Question. A SiC wafer with a nearly sharp ground edge is pressed onto a thick polishing pad. What happens to the width of the contact strip on the edge rounding, and to the peak pressure, if (a) the edge radius is halved, (b) the pad modulus is doubled at fixed load, (c) the load is doubled, (d) the pad modulus is doubled at fixed approach of the wafer?

Comment 1, on the premises.
The wafer is rigid, the pad is a linear elastic half-space, and contact is frictionless. E = Y/(1 − ν²) is the plane modulus, with Y Young's modulus and ν Poisson's ratio. For wafer radius a and mean pressure P, the sharp-edge pressure P/(2√(1 − r²/a²)) becomes A/√s at small distance s from the edge, with A = P√(a/8). At fixed load, A does not contain E.

Comment 2, on "contact spreads onto the rounding".
Beside a sharp edge the pad surface rises by 4A√x/E at distance x. An edge of radius q rises by x²/(2q), which is less at small x. The pad would penetrate the wafer, so contact must spread. The two rises match at x = (8Aq/E)^(2/3), which sets the scale of the strip width d. The peak is then of order A/√d.

Comment 3, predictions by reasoning.
(a) The wafer face curves away faster: d falls, the peak rises.
(b) A is unchanged and the pad rises less: d falls, the peak rises. Since q and E enter as q/E, the factors equal those of (a).
(c) A doubles: d grows, so the peak rises by less than a factor of 2.
(d) The approach is δ = πaP/(2E), so P and A double with E. A/E and d stay; the peak doubles.

Comment 4, on the missing prefactors.
Take d ≪ q and d ≪ a, and measure s inward from the new contact edge. The pad must follow the wafer's slope:
PV∫₀^∞ p(t) dt/(t − s) = πg(s), with g = E(d − s)/(2q) for s < d and g = 0 beyond.
The solution that vanishes at s = 0 and decays far inside is
p(s) = (√s/π) PV∫₀^d g(t) dt/[√t (s − t)].
With y = √(s/d) this gives
p = (Ed/(2πq)) [2y + (1 − y²) ln|(1 + y)/(1 − y)|].
For s ≫ d it tends to 2E d^(3/2)/(3πq√s). Matching this to A/√s yields
d = (3πAq/(2E))^(2/3).
Setting dp/dy = 0 gives y ln[(1 + y)/(1 − y)] = 2, with root y₀ = 0.8336. There the square bracket equals 2/y₀, hence
p_max = Ed/(πq y₀) = [(3π/2)^(2/3)/(πy₀)] A^(2/3) (E/q)^(1/3).
Because y₀ < 1, the peak sits on the rounded strip.

Comment 5, predictions by calculation.
Assumed model values: a = 75 mm, P = 30 kPa, q = 0.1 mm, E = 100 MPa.

Start: d = 5.72 µm, p_max = 2.19 MPa.
(a) d = 3.60 µm, p_max = 2.75 MPa; factors 0.630 and 1.26.
(b) d = 3.60 µm, p_max = 2.75 MPa; factors 0.630 and 1.26.
(c) d = 9.08 µm, p_max = 3.47 MPa; factors 1.59 and 1.59.
(d) d = 5.72 µm, p_max = 4.37 MPa; factors 1 and 2.

In every case d is below a tenth of the edge radius. The signs agree with Comment 3, and the factors follow from d ∝ (Aq/E)^(2/3) and p_max ∝ A^(2/3)(E/q)^(1/3).

How does each change reshape the pressure near the contact edge? The plot shows p against s in units of the starting strip width, 5.72 µm, with a = 75 mm throughout and P, q and E at their starting values except for the changes named in each case. In (a) and (b) the peak rises and moves toward the contact edge, in (c) it rises and moves inward, and in (d) the pressure doubles everywhere while the peak stays in place.

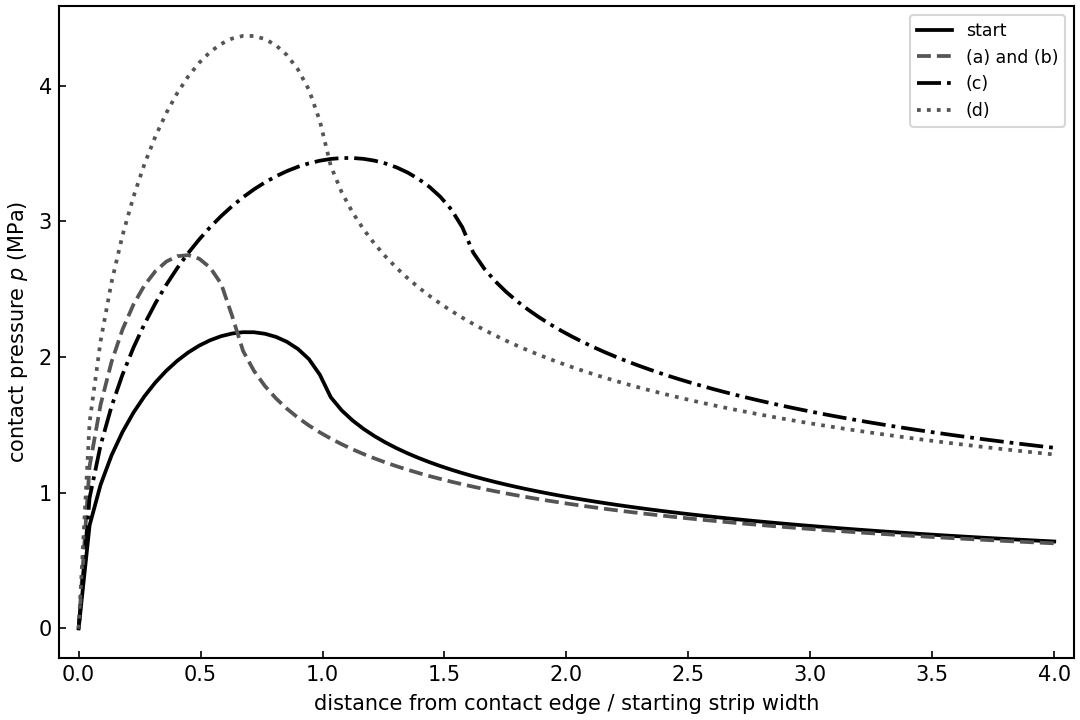

